# Steady nucleation flux of a cluster rate-equation chain

Clusters of $n$ monomers have the concentration $C_n$. They are dilute and change size by one monomer at a time. One cluster captures monomers at the rate $b_n=\beta_nC_1$ and, for $n\ge2$, emits them at the rate $a_n$. The coefficients $\beta_n$ and $a_n$ are positive and independent of the concentrations, and $\beta_1$ is defined so that $\beta_1C_1^2$ counts the dimers formed per unit volume and time. The net flux from size $n$ to size $n+1$ and the balance of each size are

$$J_n=b_nC_n-a_{n+1}C_{n+1},\qquad \frac{dC_n}{dt}=J_{n-1}-J_n\quad(n\ge2).\tag{1}$$

There is no balance for $n=1$, because a reservoir holds $C_1$ fixed. The temperature $T$ is fixed until Problem 8. The supersaturation is $S=C_1/C_s$, where $C_s$ is the monomer concentration at which capture and emission balance in the limit of large clusters.

## 1. What is constrained in the constrained equilibrium?

**Problem.** Find the distribution $N_n$ with $N_1=C_1$ for which every flux vanishes. How does it depend on $S$?

**Solution.** Setting $J_n=0$ gives a recursion and its product:

$$b_nN_n=a_{n+1}N_{n+1},\qquad N_n=C_1\prod_{j=1}^{n-1}\frac{b_j}{a_{j+1}}.\tag{2}$$

The prefactor and each of the $n-1$ capture rates are proportional to $C_1$. Hence $N_n$ is $S^n$ times its value at saturation.

By the definition of $C_s$, the ratio $b_n/a_{n+1}$ tends to $S$ at large $n$. For $S>1$, $N_n$ therefore grows without bound, and an unlimited chain with a finite content of monomers cannot have this distribution. It is the equilibrium of a chain in which growth beyond some largest size is forbidden. That prohibition, at the held value of $C_1$, is the constraint.

## 2. Where do the sum and its limits come from?

**Problem.** Remove every cluster that reaches a size $M\ge3$, so that $C_M=0$. Find the steady flux and the steady distribution.

**Solution.** Define $u_n=C_n/N_n$ and $r_n=1/(b_nN_n)$. By (2), the two terms of $J_n$ share the factor $b_nN_n$:

$$J_n=\frac{u_n-u_{n+1}}{r_n}.\tag{3}$$

In a steady state, (1) makes all fluxes equal to one value $J$. Add the equations $Jr_n=u_n-u_{n+1}$ from $n=1$ to $M-1$. The interior values cancel and leave $u_1-u_M$. The reservoir sets $u_1=1$ and the removal sets $u_M=0$, so

$$\boxed{J=\left[\sum_{n=1}^{M-1}\frac{1}{b_nN_n}\right]^{-1}}\tag{4}$$

Starting the addition at size $n$ instead gives the distribution:

$$u_n=J\sum_{j=n}^{M-1}r_j,\qquad 1-u_n=J\sum_{j=1}^{n-1}r_j.\tag{5}$$

From here on $u_n$ denotes these steady values. They fall monotonically from one to zero, so the actual concentration lies below $N_n$ at every size above the monomer. The emission rates enter (4) through $N_n$, and no form of the rates has been assumed.

## 3. Does the place of the cut matter?

**Problem.** Bound the difference between $J$ and the flux $J_\infty$ obtained for $M\to\infty$, given that $a_n/b_n\le q<1$ for all $n>M$.

**Solution.** By (2), neighbouring terms of the sum have the ratio

$$\frac{r_{n+1}}{r_n}=\frac{a_{n+1}}{b_{n+1}}.$$

The terms grow where emission outweighs capture and shrink where capture wins. Beyond the cut, $r_{M+j}\le q^jr_M$, with all terms taken from the uncut chain. The geometric series then gives

$$0<\frac{J}{J_\infty}-1=J\sum_{n=M}^{\infty}r_n\le\frac{Jr_M}{1-q}.\tag{6}$$

A finite chain overestimates the flux, and the first omitted term together with $q$ bounds the excess.

## 4. Is the steady state reached, and how stiff is the approach?

**Problem.** Show that every deviation from the steady state decays. Bound the slowest relaxation time, and find the step limit of the forward Euler method.

**Solution.** Write the deviation of $C_n$ as $N_nv_n$, with $v_1=v_M=0$, and put $y_n=\sqrt{N_n}\,v_n$. Equations (1) and (2) become $dy/dt=-Hy$ for the sizes $2$ to $M-1$. The matrix $H$ is symmetric and tridiagonal:

$$H_{nn}=a_n+b_n,\qquad H_{n,n+1}=-\sqrt{b_na_{n+1}}.$$

Summation by parts with (3) gives

$$y^{\mathsf T}Hy=\sum_{n=1}^{M-1}\frac{(v_n-v_{n+1})^2}{r_n}.$$

With both end values zero, this is positive for every nonzero $y$. All eigenvalues $\lambda_k$ of $H$ are thus real and positive, and each mode decays as $e^{-\lambda_kt}$.

To find the diagonal of $H^{-1}$, feed a unit flux into size $n$ and wait for the new steady state. By (3) and (5), the part $Jv_n/u_n$ drains towards $M$ and the part $Jv_n/(1-u_n)$ towards the monomer. The parts add to one, so $v_n=u_n(1-u_n)/J$. The source in the equation for $y_n$ is $1/\sqrt{N_n}$, which makes $(H^{-1})_{nn}=N_nv_n$. The trace is

$$\tau\equiv\sum_k\frac1{\lambda_k}=\frac1J\sum_{n=2}^{M-1}N_nu_n(1-u_n)\ \ge\ \frac1{\lambda_{\min}}.\tag{7}$$

A forward Euler step $\Delta t$ multiplies a mode by $1-\lambda_k\Delta t$. Decay of all modes requires $\Delta t<2/\lambda_{\max}$, so covering the time $\tau$ takes more than $\tau\lambda_{\max}/2$ steps. A backward Euler step multiplies the mode by $1/(1+\lambda_k\Delta t)$, and its iterates converge to the steady state (5) for any positive step.

## 5. How do errors pass into the flux?

**Problem.** Find the response of $J$ to small changes of the terms in (4), and to a change of $C_1$. Compare with the response of $J_1$, computed from (1), to an error in $C_2$.

**Solution.** The weights $w_n=Jr_n$ are positive and add to one. Write $\langle f\rangle=\sum_{n=1}^{M-1}w_nf_n$. Differentiating (4) gives

$$d\ln J=\big\langle d\ln(b_nN_n)\big\rangle,\qquad \frac{\partial\ln J}{\partial\ln C_1}=\langle n\rangle+1.\tag{8}$$

The second form uses $b_nN_n\propto C_1^{\,n+1}$ from Problem 1. By the first form, relative errors of at most $\varepsilon$ in the products $b_nN_n$ change $J$ by a relative amount of at most $\varepsilon$.

Now let the steady $C_2$ carry the relative error $\varepsilon$. The difference $J_1=b_1C_1-a_2C_2$ changes in magnitude by $\varepsilon a_2C_2=\varepsilon(b_1C_1-J)$. Its relative error is

$$\varepsilon\left(\frac{b_1C_1}{J}-1\right).$$

When few of the dimers formed go on to reach size $M$, the subtraction amplifies an error in $C_2$ by this large factor. The sum (4) contains no subtraction.

## 6. Which rates describe voids?

**Problem.** Model a void of $n$ vacancies as an immobile sphere of volume $n\Omega$ and surface energy $\sigma$ per area. Let capture be limited by vacancy diffusion with the coefficient $D$, and apply this description down to $n=1$. Find the rates, a value of $q$, and the Gaussian estimate of (4) for $S>1$.

**Solution.** The radius is $\rho_1n^{1/3}$ with $\rho_1=(3\Omega/4\pi)^{1/3}$. The steady diffusion current into an absorbing sphere is $4\pi DC_1$ times its radius. With $\theta=4\pi\rho_1^2\sigma/k_BT$, the model is

$$b_n=4\pi\rho_1DC_1\,n^{1/3},\qquad N_n=C_1e^{-g(n)},\qquad g(n)=\theta\,(n^{2/3}-1)-(n-1)\ln S.\tag{9}$$

The work of formation $k_BT\,g(n)$ is counted from the monomer. This convention gives $N_1=C_1$ and $N_n\propto S^n$, as Problem 1 requires. The emission rates follow from (2):

$$a_{n+1}=4\pi\rho_1DC_s\,n^{1/3}\exp\!\big\{\theta\,[(n+1)^{2/3}-n^{2/3}]\big\}.$$

They are independent of $C_1$, in agreement with the premise of (1).

The function $g$ has its maximum at the critical size $n_*$:

$$n_*=\left(\frac{2\theta}{3\ln S}\right)^3,\qquad g_*=\left(\frac{n_*}{2}+1\right)\ln S-\theta,\qquad g''(n_*)=-\frac{\ln S}{3n_*}.$$

The increments of $n^{2/3}$ decrease with $n$, and $b_{n-1}<b_n$. Therefore (6) holds with

$$q=\frac1S\exp\!\big\{\theta\,[(M+1)^{2/3}-M^{2/3}]\big\},$$

which is below one for $M\ge n_*$.

For the Gaussian estimate, replace $b_n$ by its value at $n_*$, $g$ by its parabola there, and the sum by an integral over the whole real line. The integral of $\exp[-(n-n_*)^2\ln S/6n_*]$ is $1/Z$, with the Zeldovich factor $Z$, and the estimate is

$$J_Z=Z\,b_1n_*^{1/3}\,C_1e^{-g_*},\qquad Z=\sqrt{\frac{\ln S}{6\pi n_*}}.\tag{10}$$

## 7. What are the numbers at 1050 °C?

**Problem.** Take a uniform model of a silicon crystal that contains vacancies, with no self-interstitials or impurities. All its material parameters are assumed, so the results are those of the model:

- volume per vacancy $\Omega$ = 0.02 nm³;
- surface energy $\sigma$ = 1 J/m²;
- diffusion coefficient $D$ = 3 × 10⁻⁵ cm²/s;
- saturation concentration $C_s$ = 3 × 10¹¹ cm⁻³ at 1050 °C;
- vacancy concentration $C_1$ = 4 × 10¹³ cm⁻³.

With the cut at $M$ = 40, find the flux, its truncation error and the time scales of the chain.

**Solution.** The parameters give $S$ = 133, $\theta$ = 19.5 and $b_1$ = 254 s⁻¹. The critical size is $n_*$ = 18.8, and the barrier is $g_*$ = 31.3. Summing (4) with (9) yields

$J$ = 80.3 cm⁻³ s⁻¹.

The ratio to the Gaussian estimate (10) is $J/J_Z$ = 1.0006. With $q$ = 0.331, equation (6) limits the relative truncation error to 1.9 × 10⁻⁷.

Equation (7) gives $\tau$ = 0.0694 s. Diagonalising $H$ gives relaxation times from 5.54 × 10⁻⁶ s to 0.0185 s, a stiffness ratio of 3300. Forward Euler needs about 6300 steps at its stability limit to cover $\tau$.

The amplification factor of Problem 5 is 1.3 × 10¹⁴. A relative rounding error of $2^{-53}$ in $C_2$ thus produces an error of 1.4 percent in $J_1$.

Which cluster sizes control the flux? The plot shows the weights $w_n=Jr_n$ at 1050 °C and $S$ = 133, with $n$ treated as continuous, together with the Gaussian that replaces them in the estimate (10). The weights form a nearly Gaussian peak around $n_*$ = 18.8 and are negligible both at the monomer and at the cut $M$ = 40, which is why $J_Z$ lies close to $J$ and the place of the cut hardly matters.

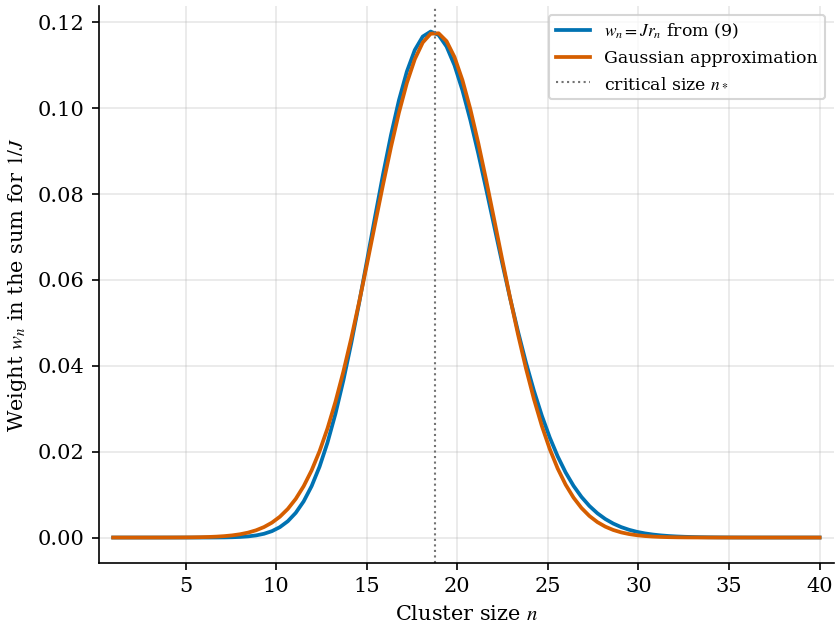

## 8. How long does the vacancy concentration stay fixed during cooling?

**Problem.** Cool the model crystal at the rate $\kappa$ = 0.02 K/s. Keep $\Omega$, $\sigma$, $D$ and $C_1$ constant, and let

$$C_s(T)=C_s(T_0)\exp\!\left[-\frac{E_f}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],$$

where $T_0$ corresponds to 1050 °C and the formation energy $E_f$ = 4 eV is assumed. Take the flux to be (4) at the current temperature. Find how fast it rises, and estimate how strongly the vacancies consumed by growing voids act back on it.

**Solution.** In (9), temperature enters through $d\theta/dT=-\theta/T$ and $d\ln S/dT=-E_f/k_BT^2$. The first form of (8) then gives

$$\frac{d\ln J}{dT}=-\frac{E_*}{k_BT^2},\qquad E_*=E_f\big(\langle n\rangle-1\big)-k_BT\theta\big(\langle n^{2/3}\rangle-1\big).\tag{11}$$

The flux rises with the local e-folding time $t_c=k_BT^2/(\kappa E_*)$. At 1050 °C, $E_*$ = 58.4 eV and $t_c$ = 129 s. By (7), the slowest relaxation of the chain takes less than a thousandth of this time.

The estimate of consumption rests on two further premises. First, the flux a time $s$ earlier was $Je^{-s/t_c}$, so the accumulated void density is $Jt_c$. Second, each void grows from zero size by capture alone, $dn/ds=b_1n^{1/3}$, so that $n=(2b_1s/3)^{3/2}$ at age $s$. The vacancies bound in these voids amount to

$$\Delta C=\int_0^\infty Je^{-s/t_c}\left(\frac{2b_1s}{3}\right)^{3/2}ds=\frac{3\sqrt\pi}{4}\,Jt_c\left(\frac{2b_1t_c}{3}\right)^{3/2}.$$

By (8), taking this amount from the monomers would lower $\ln J$, to first order, by

$$\eta=\big(\langle n\rangle+1\big)\frac{\Delta C}{C_1}.\tag{12}$$

| Temperature (°C) | $S$ | $\langle n\rangle$ | $J$ (cm⁻³ s⁻¹) | Bound (6) | $t_c$ (s) | $Jt_c$ (cm⁻³) | $\eta$ |
|---|---|---|---|---|---|---|---|
| 1060 | 102 | 21.9 | 1.26 | 2.01 × 10⁻⁵ | 112 | 141 | 2.79 × 10⁻⁴ |
| 1050 | 133 | 19.0 | 80.3 | 1.87 × 10⁻⁷ | 129 | 1.04 × 10⁴ | 0.0223 |
| 1040 | 174 | 16.6 | 2980 | 9.16 × 10⁻¹⁰ | 148 | 4.41 × 10⁵ | 1.03 |

At 1050 °C the growing voids lower $\ln J$ by less than $1/20$ in this estimate. At 1040 °C they hold 5.8 percent of $C_1$, and the factor $\langle n\rangle+1$ turns that loss into a value of $\eta$ above $1/2$. The premise of a fixed vacancy concentration therefore ceases to be consistent for the model between these two temperatures, and further cooling requires $C_1$ as an unknown coupled to the growth of the voids.